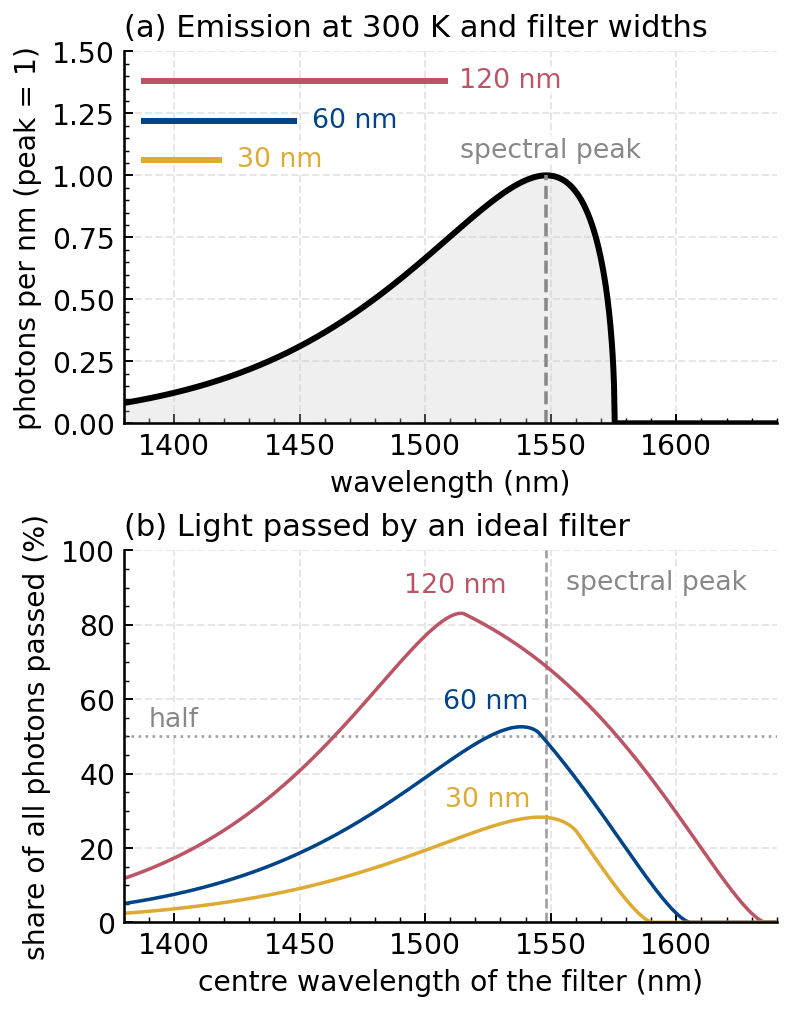

You want to detect weak emission from a semiconductor at 300 K over a stronger background that is equally bright at every wavelength. Which filter gets you there fastest?

If the background's shot noise dominates, the signal-to-noise ratio grows as $P\sqrt{t/w}$, where $P$ is the share of emission passed, $w$ the filter width and $t$ the measuring time. For a fixed ratio, $t\propto w/P^2$.

In (b), the red curve tops out at $83\pm1\,\%$ and the blue at $53\pm1\,\%$. Hence

$$\frac{t_{120}}{t_{60}}=2\left(\frac{53}{83}\right)^2\approx0.82\pm0.05 .$$

The wide filter saves nearly a fifth of the time, although it doubles the background. The same sum rules out 30 nm.

Now centre the wide filter on the spectral peak instead. Red meets the dashed line at $69\pm1\,\%$, and the ratio becomes $2(53/69)^2\approx1.18\pm0.08$: the advantage is gone.

So choose 120 nm, and order the centre wavelength directly below the red summit. There the filter's long-wavelength edge sits close to the cutoff in (a), so almost none of its width is spent on darkness.

The spectrum is calculated for free electrons and holes. Their attraction would reshape a real line, so repeat the estimate with your emitter's measured spectrum before ordering.